# Spin-free X2C and the first-order spin–orbit operator

## 1. Premises

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$ and $c=1/\alpha$. Energies are counted from the rest energy $c^2$. Further, $\mathbf p=-i\nabla$, $\mathbf L=\mathbf r\times\mathbf p$, and $\boldsymbol\sigma$ is the vector of Pauli matrices. Repeated Cartesian indexes $a,b,k$ are summed. Unit matrices are written $1$.

**P1.** One electron moves in a real, static, spin-independent potential $V(\mathbf r)\le 0$, smooth and bounded apart from Coulomb singularities at point nuclei. There is no vector potential. The large and small components obey the Dirac equation

$$\begin{pmatrix}V & c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p & V-2c^2\end{pmatrix}\begin{pmatrix}\psi^L\\ \psi^S\end{pmatrix}=E\begin{pmatrix}\psi^L\\ \psi^S\end{pmatrix}.$$

**P2.** The basis consists of $n$ real orthonormal functions $\chi_\mu(\mathbf r)$. They and their gradients are bounded and decay exponentially.

**P3.** The components are expanded with restricted kinetic balance, with two-spinor coefficients $A_\mu$ and $B_\mu$:

$$\psi^L=\sum_\mu\chi_\mu A_\mu,\qquad \psi^S=\frac{\boldsymbol\sigma\cdot\mathbf p}{2c}\sum_\mu\chi_\mu B_\mu .$$

**P4.** The resulting matrix problem, of dimension $4n$, has $2n$ eigenvalues above $-2c^2$ for each spin–orbit strength $0\le\lambda\le1$, with $\lambda$ as defined in Section 3.

## 2. The matrix Dirac equation

Define matrices in the space of orbitals and spin:

$$V_{\mu\nu}=\langle\chi_\mu|V|\chi_\nu\rangle,\quad T_{\mu\nu}=\tfrac12\langle\chi_\mu|p^2|\chi_\nu\rangle,\quad W_{\mu\nu}=\langle\chi_\mu|\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p|\chi_\nu\rangle .$$

Insert P3 into the energy and the norm. With $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$,

$$\langle\psi^L|V|\psi^L\rangle=A^\dagger VA,\qquad \langle\psi^L|c\,\boldsymbol\sigma\cdot\mathbf p|\psi^S\rangle=A^\dagger TB,$$

$$\langle\psi^S|V-2c^2|\psi^S\rangle=B^\dagger\Big(\frac{W}{4c^2}-T\Big)B,\qquad \langle\psi|\psi\rangle=A^\dagger A+\frac{B^\dagger TB}{2c^2}.$$

The energy is stationary at fixed norm when

$$D\begin{pmatrix}A\\B\end{pmatrix}=E\,M\begin{pmatrix}A\\B\end{pmatrix},\qquad D=\begin{pmatrix}V&T\\T&\dfrac{W}{4c^2}-T\end{pmatrix},\qquad M=\begin{pmatrix}1&0\\0&\dfrac{T}{2c^2}\end{pmatrix}.\tag{1}$$

$D$ is Hermitian. $T$ is positive definite, and hence so is the metric $M$. The eigenvalues are therefore real, and the eigenvectors can be chosen orthonormal in $M$. Since $V$ and $T$ are unit matrices in spin, the whole spin dependence of (1) sits in $W$.

## 3. Separation of the spin

Let the left momentum in $W$ act on $\chi_\mu$, and use $\sigma_a\sigma_b=\delta_{ab}+i\epsilon_{abk}\sigma_k$:

$$W_{\mu\nu}=\sigma_a\sigma_b\int V\,\partial_a\chi_\mu\,\partial_b\chi_\nu\,d^3r=(W_{\rm sf})_{\mu\nu}+(W_{\rm so})_{\mu\nu},$$

$$(W_{\rm sf})_{\mu\nu}=\int V\,\nabla\chi_\mu\cdot\nabla\chi_\nu\,d^3r,\qquad W_{\rm so}=i\boldsymbol\sigma\cdot\mathbf Q,\qquad \mathbf Q_{\mu\nu}=\int V\,\nabla\chi_\mu\times\nabla\chi_\nu\,d^3r.\tag{2}$$

This is the matrix form of $\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p=\mathbf p\cdot V\mathbf p+i\boldsymbol\sigma\cdot(\mathbf pV\times\mathbf p)$. By P1 and P2, $W_{\rm sf}$ is real and symmetric, and each $Q_k$ is real and antisymmetric. Both parts of $W$ are thus Hermitian.

Integrate $\mathbf Q$ by parts. The surface term on a sphere of radius $r$ about a nucleus vanishes as $r^2V\to0$, and $\nabla\times\nabla\chi_\nu=0$. Hence $\mathbf Q_{\mu\nu}=-\int\chi_\mu\,\nabla V\times\nabla\chi_\nu\,d^3r$, and with $-i\nabla=\mathbf p$,

$$(W_{\rm so})_{\mu\nu}=\langle\chi_\mu|\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)|\chi_\nu\rangle.\tag{3}$$

To count orders, replace $W$ in (1) by $W(\lambda)=W_{\rm sf}+\lambda W_{\rm so}$:

$$D(\lambda)=D_0+\lambda D_1,\qquad D_1=\begin{pmatrix}0&0\\0&W_{\rm so}/4c^2\end{pmatrix}.\tag{4}$$

The spin-free problem is $\lambda=0$ and the full problem is $\lambda=1$. The metric does not depend on $\lambda$.

## 4. Decoupling at fixed $\lambda$

**Two branches.** Because $V\le0$, both $W_{\rm sf}$ and $W(1)$ are negative semidefinite: their quadratic forms are integrals of $V$ times a squared modulus. The same then holds for $W(\lambda)=(1-\lambda)W_{\rm sf}+\lambda W(1)$. A vector $z$ with vanishing upper half and lower half $B$ therefore satisfies

$$z^\dagger Dz\le-B^\dagger TB=-2c^2\,z^\dagger Mz.\tag{5}$$

These vectors fill a space of dimension $2n$. By the Courant–Fischer theorem, at least $2n$ eigenvalues lie at or below $-2c^2$. By P4 the other $2n$ lie above. These form the electronic branch, and a gap separates it from the lower branch.

**The matrix $X$.** From here on, $A$ and $B$ are the square blocks of the matrix $C$ whose columns are the electronic eigenvectors, and $\mathcal E$ is the diagonal matrix of their eigenvalues:

$$C=\begin{pmatrix}A\\B\end{pmatrix},\qquad DC=MC\mathcal E,\qquad C^\dagger MC=1.$$

Suppose $Av=0$ for some $v\ne0$. Then $z=Cv$ obeys (5). As a combination of electronic eigenvectors it also obeys $z^\dagger Dz>-2c^2z^\dagger Mz$, a contradiction. So $A$ is invertible, and

$$X=BA^{-1},\qquad C=\begin{pmatrix}1\\X\end{pmatrix}A .$$

$X$ is unchanged when the columns of $C$ are mixed by an invertible matrix. It is a property of the electronic space as a whole.

Multiply the two block rows of $DC=MC\mathcal E$ from the right by $A^{-1}$:

$$V+TX=A\mathcal EA^{-1},\qquad T+\Big(\frac{W(\lambda)}{4c^2}-T\Big)X=\frac{TX}{2c^2}\,A\mathcal EA^{-1}.$$

Insert the first into the second and multiply from the left by $T^{-1}$. The energies drop out:

$$X=1+\frac{T^{-1}W(\lambda)X}{4c^2}-\frac{X(V+TX)}{2c^2}.\tag{6}$$

**Renormalisation.** The condition $C^\dagger MC=1$ reads $A^\dagger\tilde SA=1$, with the positive definite matrix $\tilde S$ below. Take its positive inverse square root and define

$$\tilde S=1+\frac{X^\dagger TX}{2c^2},\qquad R=\tilde S^{-1/2},\qquad U=\begin{pmatrix}1\\X\end{pmatrix}R.\tag{7}$$

Then $U^\dagger MU=R^\dagger\tilde SR=1$. Also $C=UY$ with $Y=R^{-1}A$, and $Y$ is unitary because $Y^\dagger Y=A^\dagger\tilde SA=1$.

**The two-component Hamiltonian.** From $U=CY^\dagger$ follows $DU=MC\mathcal EY^\dagger=MU\,Y\mathcal EY^\dagger$. Multiplication by $U^\dagger$ identifies the last factor:

$$h\equiv U^\dagger DU=Y\mathcal EY^\dagger,\qquad DU=MUh.\tag{8}$$

So $h$ is Hermitian, has dimension $2n$, and has the electronic eigenvalues of (1) as its spectrum. Its eigenvectors are the columns of $Y$. A lower-branch eigenvector $z$ is orthogonal to $U$ in the metric $M$, so $z^\dagger DU=0$ by (8): the branches are decoupled. In this sense $h$ is the exact two-component (X2C) Hamiltonian of the given basis.

## 5. The spin-free Hamiltonian

At $\lambda=0$, $D$ and $M$ are real symmetric matrices times the unit matrix in spin. The eigenvectors can be chosen real and the same for both spins. Therefore $X_0=BA^{-1}$ is real and spin-free, and by (7) so is $R_0$. Both follow from a real problem of dimension $2n$ in place of a complex one of dimension $4n$. Multiplying out (8) gives the spin-free X2C Hamiltonian

$$h_0=R_0^\dagger\Big[V+TX_0+X_0^\dagger T+X_0^\dagger\Big(\frac{W_{\rm sf}}{4c^2}-T\Big)X_0\Big]R_0,\tag{9}$$

a real symmetric $n\times n$ matrix for each spin.

## 6. First order in $W_{\rm so}$

$D(\lambda)$ is linear in $\lambda$ and the branches are separated by a gap. By analytic perturbation theory the projector on the electronic space is analytic near $\lambda=0$, and with it $X$, $R$ and $U$. Write $U=U_0+\lambda U_1+O(\lambda^2)$ and define

$$\Omega=U_0^\dagger MU_1 .$$

The first-order part of $U^\dagger MU=1$ is $\Omega^\dagger+\Omega=0$, so $\Omega$ is anti-Hermitian.

The first-order part of $h=U^\dagger DU$ is

$$h_1=U_0^\dagger D_1U_0+U_0^\dagger D_0U_1+U_1^\dagger D_0U_0 .$$

By (8), $D_0U_0=MU_0h_0$ and $U_0^\dagger D_0=h_0U_0^\dagger M$. The last two terms become $h_0\Omega+\Omega^\dagger h_0$, so

$$h_1=U_0^\dagger D_1U_0+[h_0,\Omega].\tag{10}$$

The response of $X$ and $R$ to the spin–orbit term is contained in the commutator. It can be removed by a unitary rotation within the electronic space. The columns of $Ue^{-\lambda\Omega}$ are orthonormal in $M$ and span the same space as those of $U$, so they decouple the branches equally. They give the Hamiltonian

$$e^{\lambda\Omega}he^{-\lambda\Omega}=h_0+\lambda\big(h_1-[h_0,\Omega]\big)+O(\lambda^2)=h_0+\lambda\,U_0^\dagger D_1U_0+O(\lambda^2).$$

By (4), $D_1$ acts on the lower block of $U_0$, which is $X_0R_0$. The first-order spin–orbit operator is therefore

$$\boxed{\,h_{\rm SO}=\frac{1}{4c^2}\,R_0^\dagger X_0^\dagger\,W_{\rm so}\,X_0R_0\,}\tag{11}$$

Under P1–P4, $h_0+\lambda h_{\rm SO}$ is unitarily equivalent to the X2C Hamiltonian through first order in $W_{\rm so}$. No expansion in $1/c$ has been made. The factors $X_0R_0$ are the *picture change*: they carry the bare operator $W_{\rm so}/4c^2$ into the representation in which $h_0$ acts.

**First-order energies.** Let $y_i$ be orthonormal eigenvectors of $h_0$ with a common eigenvalue $E_0$. By degenerate perturbation theory the shifts are the eigenvalues of $y_i^\dagger h_{\rm SO}y_m$. The commutator in (10) does not contribute, since

$$y_i^\dagger[h_0,\Omega]y_m=(E_0-E_0)\,y_i^\dagger\Omega y_m=0 .$$

Moreover $X_0R_0Y=X_0A=B$, so $y_i^\dagger h_{\rm SO}y_m=B_i^\dagger W_{\rm so}B_m/4c^2$, with $B_i$ the corresponding columns of $B$. This is the first-order perturbation matrix of the four-component problem (1).

**Structure.** By (2), $h_{\rm SO}=i\boldsymbol\sigma\cdot\tilde{\mathbf Q}$, where the matrices $\tilde Q_k=R_0^\dagger X_0^\dagger Q_kX_0R_0/4c^2$ are real and antisymmetric. Two consequences follow.

- A level without spatial degeneracy has a real orbital $y$, for which $y^{\mathsf T}\tilde Q_ky=0$. It has no first-order shift.
- The Pauli matrices are traceless, so the first-order shifts within a level sum to zero.

## 7. The limit of light atoms

Keep the basis fixed and let $c\to\infty$. At $c^{-2}=0$, equation (6) reads $X=1$. By the implicit function theorem it has a solution analytic in $c^{-2}$ near that point. The eigenvalues belonging to this solution are those of $V+TX$. They stay bounded, so for large $c$ they lie above $-2c^2$, and the solution is the electronic one. One iteration of (6), followed by (7), gives

$$X_0=1+\frac{1}{c^2}\Big[\frac{T^{-1}W_{\rm sf}}{4}-\frac{T+V}{2}\Big]+O(c^{-4}),\qquad R_0=1-\frac{T}{4c^2}+O(c^{-4}).$$

Then $h_0\to T+V$ by (9). By (3) and (11), $h_{\rm SO}$ equals, up to terms $O(c^{-4})$, the matrix of

$$\frac{\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4c^2}.\tag{12}$$

For $V=-Z/r$ one has $\nabla V=Z\mathbf r/r^3$, and (12) becomes $Z\,\boldsymbol\sigma\cdot\mathbf L/(4c^2r^3)$. Take basis functions whose shape is fixed in the variable $Zr$. Then $T$ and $V$ scale as $Z^2$ and $W$ as $Z^4$, so $c$ enters (6) and (7) through $(Z/c)^2$. The corrections to (12) are of that relative order, and the limit $c\to\infty$ is the limit of light atoms, $Z\ll c$.

## 8. Illustration: the 2p splitting of B$^{4+}$

The model is one electron bound to a fixed point nucleus with $Z$ = 5. With $c$ = 137.036, the parameter $(Z/c)^2$ is 0.00133.

**Basis.** Assume ten orthonormal radial functions, each multiplied by the three real spherical harmonics with $l=1$:

$$f_\mu(r)=\sqrt{\frac{Z^3\,\mu!}{(\mu+4)!}}\;Zr\,L^{(4)}_\mu(Zr)\,e^{-Zr/2},\qquad \mu=0,\dots,9 .$$

Here $L^{(4)}_\mu$ is a generalised Laguerre polynomial, and $f_0$ is the nonrelativistic 2p function. After the angular integration, with $K_{\mu\nu}=f_\mu'f_\nu'+2f_\mu f_\nu/r^2$,

$$T_{\mu\nu}=\frac12\int_0^\infty K_{\mu\nu}\,r^2dr,\qquad V_{\mu\nu}=-Z\int_0^\infty f_\mu f_\nu\,r\,dr,$$

$$(W_{\rm sf})_{\mu\nu}=-Z\int_0^\infty K_{\mu\nu}\,r\,dr,\qquad W_{\rm so}=(\boldsymbol\sigma\cdot\mathbf L)\,G,\qquad G_{\mu\nu}=Z\int_0^\infty\frac{f_\mu f_\nu}{r}\,dr .$$

**Angular factor.** With $\mathbf J=\mathbf L+\boldsymbol\sigma/2$, the operator $\boldsymbol\sigma\cdot\mathbf L=J^2-L^2-\tfrac34$ has the eigenvalue $s=1$ for $j=3/2$ and $s=-2$ for $j=1/2$. For each $j$, (1) becomes a radial problem of dimension 20 with $W(\lambda)=W_{\rm sf}+\lambda sG$.

$G$ is positive definite, so the eigenvalues increase with $\lambda s$. At the smallest value, $\lambda s=-2$, the eleventh eigenvalue from below is -3.12630 hartree, above $-2c^2$. Thus P4 holds.

**Spin-free step.** Iterating (6) at $\lambda=0$ from $X=1$ and applying (7) gives radial matrices with $(X_0)_{00}$ = 0.999878 and $(R_0)_{00}$ = 0.999958. The lowest eigenvalue of (9) is -3.125607 hartree, against the nonrelativistic $-Z^2/8$ = -3.125000 hartree. Call its normalised eigenvector $y$.

**Splitting.** By (11) the first-order shifts are $s\xi$, and the splitting $E_{3/2}-E_{1/2}$ is

$$\Delta_1=3\xi,\qquad \xi=\frac{y^\dagger R_0^\dagger X_0^\dagger GX_0R_0\,y}{4c^2}.$$

Expressed as a wavenumber, $\xi$ is 76.138 cm⁻¹. The four states with $j=3/2$ rise by $\xi$ and the two with $j=1/2$ fall by $2\xi$, so the shifts sum to zero.

Four other values serve for comparison. The limit (12) with $f_0$, for which $G_{00}=Z^4/24$, gives $\Delta_{\rm lim}=Z^4/32c^2$. Omitting the picture change but keeping $y$ gives $\Delta_{\rm bare}=3y^\dagger Gy/4c^2$. Solving (1) at $\lambda=1$ for both $s$ gives $\Delta_{\rm 4c}$. The Dirac energies of a point Coulomb field, for principal quantum number 2 and $Z<c$, give

$$\Delta_{\rm D}=c^2\left[\sqrt{1-\frac{Z^2}{4c^2}}-\sqrt{\frac{1+\sqrt{1-Z^2/c^2}}{2}}\;\right].$$

| Treatment | Symbol | Splitting (cm⁻¹) |
|---|---|---|
| Light-atom limit | $\Delta_{\rm lim}$ | 228.268 |
| Spin-free X2C, bare operator | $\Delta_{\rm bare}$ | 228.688 |
| Spin-free X2C, operator (11) | $\Delta_1$ | 228.413 |
| Four components, same basis | $\Delta_{\rm 4c}$ | 228.453 |
| Dirac formula | $\Delta_{\rm D}$ | 228.458 |

The picture change lowers the splitting by $\Delta_{\rm bare}-\Delta_1$ = 0.275 cm⁻¹ and brings it closer to the four-component value. The second and higher orders in $W_{\rm so}$ add $\Delta_{\rm 4c}-\Delta_1$ = 0.040 cm⁻¹. The finite basis accounts for the remaining $\Delta_{\rm D}-\Delta_{\rm 4c}$ = 0.005 cm⁻¹. The first-order operator (11) thus gives the Dirac splitting of the model with a relative deviation of 2.0 × 10⁻⁴.

How well does the first-order operator hold up as the nuclear charge grows? The plot shows the relative deviation of the four 2p splittings from $\Delta_{\rm D}$ against $Z$, at $c$ = 137.036 and with the ten radial functions kept fixed in the variable $Zr$. All four deviations grow roughly as $Z^2$, but while the bare operator overestimates the splitting and the light-atom limit underestimates it, the operator (11) stays several times closer to $\Delta_{\rm D}$ than either.

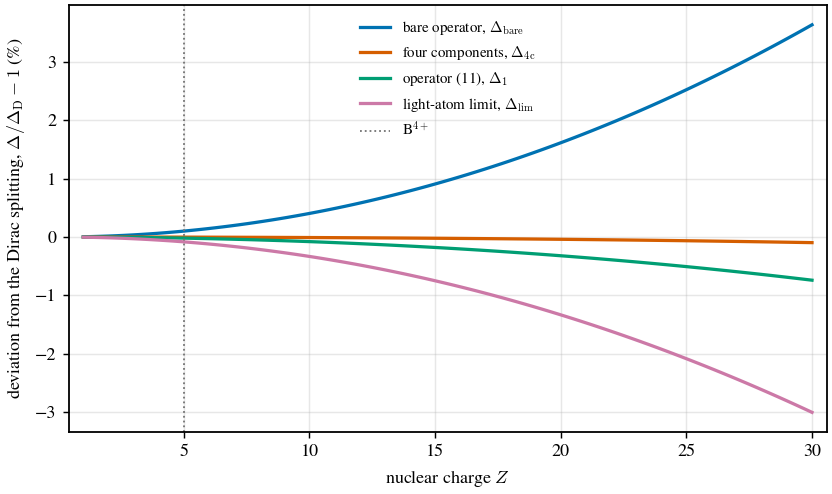

